# Lateral diffusion in a front-illuminated detector array

**Conventions.** Light enters at $z=0$ and travels along $+z$. A depletion layer fills $0<z<W$ under the whole array, and a field-free p-type base lies below it. The depth in the base is $y=z-W$. The photon flux density that enters the semiconductor is
$$\Phi(x)=\Phi_0\,[1+m\cos kx],\qquad 0<m\le 1,$$
where $k$ is the angular spatial frequency, $k=2\pi f$ for $f$ cycles per unit length. The absorption coefficient is $a$, and each absorbed photon creates one electron–hole pair.

**Premises.** The state is steady and injection is low. Electrons in the base have a constant diffusion coefficient $D$ and lifetime $\tau$, with $L=\sqrt{D\tau}$. Every electron created in or reaching the depletion layer is collected at its own lateral position. The excess electron density $n$, counted from the dark steady state, vanishes at $y=0$.

## Problem 1. From two dimensions to one

Show that the modulated part of $n$ obeys a one-dimensional diffusion equation with a shortened diffusion length $L_k$.

**Solution.** The balance of diffusion, recombination and generation in the base is
$$D\left(\frac{\partial^2 n}{\partial x^2}+\frac{\partial^2 n}{\partial y^2}\right)-\frac{n}{\tau}+a\,\Phi(x)\,e^{-a(W+y)}=0 .$$
The equation is linear, so set $n=n_0(y)+m\,n_k(y)\cos kx$. The second $x$-derivative multiplies the cosine term by $-k^2$. Division by $D$ gives
$$n_k''-\frac{n_k}{L_k^2}=-\frac{a\Phi_0}{D}\,e^{-a(W+y)},\qquad \frac1{L_k^2}=\frac1{L^2}+k^2 .$$
The uniform part $n_0$ obeys the same equation with $k=0$, where $L_k=L$.

## Problem 2. Electrons collected from a thick base

The base extends to $y\to\infty$, where $n_k$ and $n_k'$ vanish. Find $J_k=D\,n_k'(0)$, the amplitude, divided by $m$, of the modulated electron flux density into the depletion layer.

**Solution.** Take the weight $P(y)=e^{-y/L_k}$, which satisfies $P''=P/L_k^2$ and $P(0)=1$. Multiply the equation for $n_k$ by $P$ and integrate over the base. Two integrations by parts give
$$\int_0^\infty P\left(n_k''-\frac{n_k}{L_k^2}\right)dy=\Big[P\,n_k'-P'\,n_k\Big]_0^\infty=-n_k'(0),$$
because $n_k(0)=0$ and the upper limit contributes nothing. Hence
$$J_k=\Phi_0\,e^{-aW}\int_0^\infty a\,e^{-ay}\,e^{-y/L_k}\,dy=\Phi_0\,e^{-aW}\,\frac{aL_k}{1+aL_k}.$$
The weight $P(y)$ is therefore the factor by which diffusion from depth $y$ multiplies the modulation amplitude.

## Problem 3. The transfer function

Define $T(k)$ as the contrast of the collected flux density divided by the contrast $m$ of the light. Find $T(k)$, its limit at large $k$, and the effect of a wider depletion layer.

**Solution.** The depletion layer itself absorbs the fraction $1-e^{-aW}$ and passes its modulation on unchanged. Adding the base contribution gives the response
$$S(k)=1-e^{-aW}+e^{-aW}\frac{aL_k}{1+aL_k}=1-\frac{e^{-aW}}{1+aL_k}.$$
The collected flux density is $\Phi_0[S(0)+m\,S(k)\cos kx]$, so its contrast is $m\,S(k)/S(0)$ and
$$\boxed{T(k)=\frac{1-\dfrac{e^{-aW}}{1+aL_k}}{1-\dfrac{e^{-aW}}{1+aL}}}\,,\qquad \frac1{L_k^2}=\frac1{L^2}+k^2 .$$

*Large $k$.* As $k$ rises, $L_k$ falls from $L$ towards zero, and $S(k)$ falls with it. Thus $T$ decreases from $T(0)=1$ towards
$$T_\infty=\frac{1-e^{-aW}}{1-e^{-aW}/(1+aL)} .$$
This floor comes from the light absorbed in the depletion layer.

*Wider depletion layer.* Write $s=e^{-aW}$, $q=1/(1+aL_k)$ and $r=1/(1+aL)$. Then
$$T=\frac{1-qs}{1-rs},\qquad \frac{dT}{ds}=\frac{r-q}{(1-rs)^2}.$$
For $k>0$, $L_k<L$ and so $q>r$. The derivative is negative. A larger $W$ lowers $s$ and raises $T$.

## Problem 4. When is the base thick?

Let the base end at $y=B$, at an interface that no electron crosses and at which none recombines, so that $n_k'(B)=0$. Light that passes the interface does not return. Bound the error made by the thick-base result.

**Solution.** The argument of Problem 2 holds again if the weight satisfies $P_B''=P_B/L_k^2$, $P_B(0)=1$ and $P_B'(B)=0$:
$$P_B(y)=\frac{\cosh[(B-y)/L_k]}{\cosh(B/L_k)} .$$
The response becomes
$$S_B(k)=1-e^{-aW}+e^{-aW}F_B(k),\qquad F_B(k)=\int_0^B a\,e^{-ay}P_B(y)\,dy .$$
Let $F=aL_k/(1+aL_k)$ be the thick-base value of this integral. The addition theorem for $\cosh$ gives
$$P_B(y)-e^{-y/L_k}=e^{-B/L_k}\,\frac{\sinh(y/L_k)}{\cosh(B/L_k)},$$
which lies between $0$ and $e^{-B/L_k}$ for $0\le y\le B$. Therefore
$$F_B-F=\int_0^B a\,e^{-ay}\left[P_B(y)-e^{-y/L_k}\right]dy-\int_B^\infty a\,e^{-ay-y/L_k}\,dy .$$
The first integral lies between $0$ and $e^{-B/L_k}$. So does the second. Their difference obeys
$$|F_B-F|<e^{-B/L_k}\le e^{-B/L},\qquad |S_B-S|<e^{-aW-B/L}.$$
The base is thick in this sense when $B$ is several times $L$.

## Problem 5. A germanium array on silicon

A model array in a germanium layer on silicon is lit from the germanium side at 1500 nm. The pixel pitch is 20 µm, and each pixel collects over its full width.

The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| absorption coefficient $a$ of germanium | 4000 cm⁻¹ |
| acceptor density $N$ | 10¹⁵ cm⁻³ |
| potential drop $V$ across the depletion layer | 1 V |
| diffusion length $L$ | 10 µm |
| base thickness $B$ | 30 µm |

The junction is abrupt and one-sided, with an n-type surface layer of zero thickness. No electron crosses the germanium–silicon interface or recombines at it, and no light returns from the silicon.

**(a)** In which material are pairs created, if absorption is by single photons across an ideal band gap?

**Solution.** The photon energy is $hc/\lambda=$ 0.827 eV. It exceeds the direct gap of germanium, 0.8 eV (compiled value, Waroquiers 2013), and lies below the fundamental gap of silicon, 1.12 eV (compiled value, Wing 2021). Pairs are created in the germanium and not in the silicon.

**(b)** Find the depletion width.

**Solution.** With full depletion, the field falls linearly from $qNW/\varepsilon$ at the surface to zero at $z=W$, where $q$ now denotes the elementary charge. Its integral is $V=qNW^2/(2\varepsilon)$, so
$$W=\sqrt{\frac{2\varepsilon V}{qN}} .$$
With $\varepsilon=\varepsilon_r\varepsilon_0$ and $\varepsilon_r=$ 16.2 (compiled value, Ioffe Institute), $W=$ 1.34 µm. The fraction of the entering light that passes through this layer is $e^{-aW}=$ 0.586.

**(c)** Find the diffusion transfer function at the Nyquist frequency of the array.

**Solution.** With pitch $p$, one period spans two pixels at the Nyquist frequency, so $k_N=\pi/p=$ 0.157 rad/µm. The steps are:

- shortened diffusion length: $L_k=$ 5.37 µm
- response to the modulation: $S(k_N)=$ 0.814
- response to uniform light: $S(0)=$ 0.883
- transfer function: $T(k_N)=$ **0.922**
- floor at large $k$: $T_\infty=$ 0.469

**(d)** Does the finite base change this result?

**Solution.** The bound of Problem 4 on the error of either response is $e^{-aW-B/L}=$ 0.029. Evaluating the integrals $F_B(k_N)$ and $F_B(0)$ gives $S_B(k_N)/S_B(0)=$ 0.9212, against 0.9220 for the thick base. The relative change is 0.086 %.

**(e)** Find the contrast of the pixel signals at $k_N$ when the pixel centres lie on the maxima and minima of the light.

**Solution.** A pixel centred at $X$ averages the collected flux density over its width:
$$\frac1p\int_{X-p/2}^{X+p/2}\cos kx\,dx=\frac{\sin(kp/2)}{kp/2}\cos kX .$$
At $k_N$ the prefactor is $2/\pi$. The contrast of the pixel signals, divided by $m$, is
$$\frac{2}{\pi}\,T(k_N)=\;$$
**0.587**.

**(f)** Which potential drop raises $T(k_N)$ to 0.95 in the thick-base model?

**Solution.** Denote the target by $T^*$, and let $q_k=1/(1+aL_k)$ and $r=1/(1+aL)$. Solving $1-q_k e^{-aW}=T^*(1-r\,e^{-aW})$ for $W$ gives
$$W^*=\frac1a\ln\frac{q_k-T^*r}{1-T^*} .$$
The result is $W^*=$ 2.34 µm. From part (b), the potential drop is $V^*=qN(W^*)^2/(2\varepsilon)=$ **3.07 V**.

The transfer function falls from nearly 1 at small $k$ towards a floor, and a larger potential drop raises it most at high spatial frequency. The curves show the thick-base $T(k)$ for potential drops of 0.25 V, 1 V and 4 V, with $a=$ 4000 cm⁻¹, $N=$ 10¹⁵ cm⁻³ and $L=$ 10 µm held fixed. The marked values are the Nyquist frequency $k_N$ and the floor $T_\infty$ for 1 V.

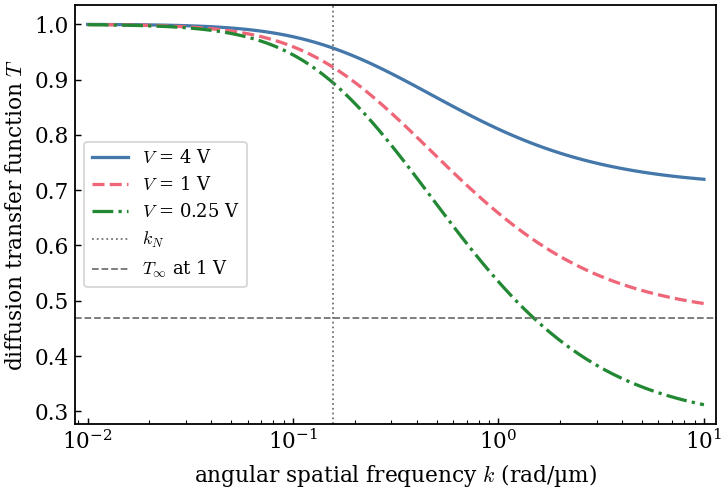

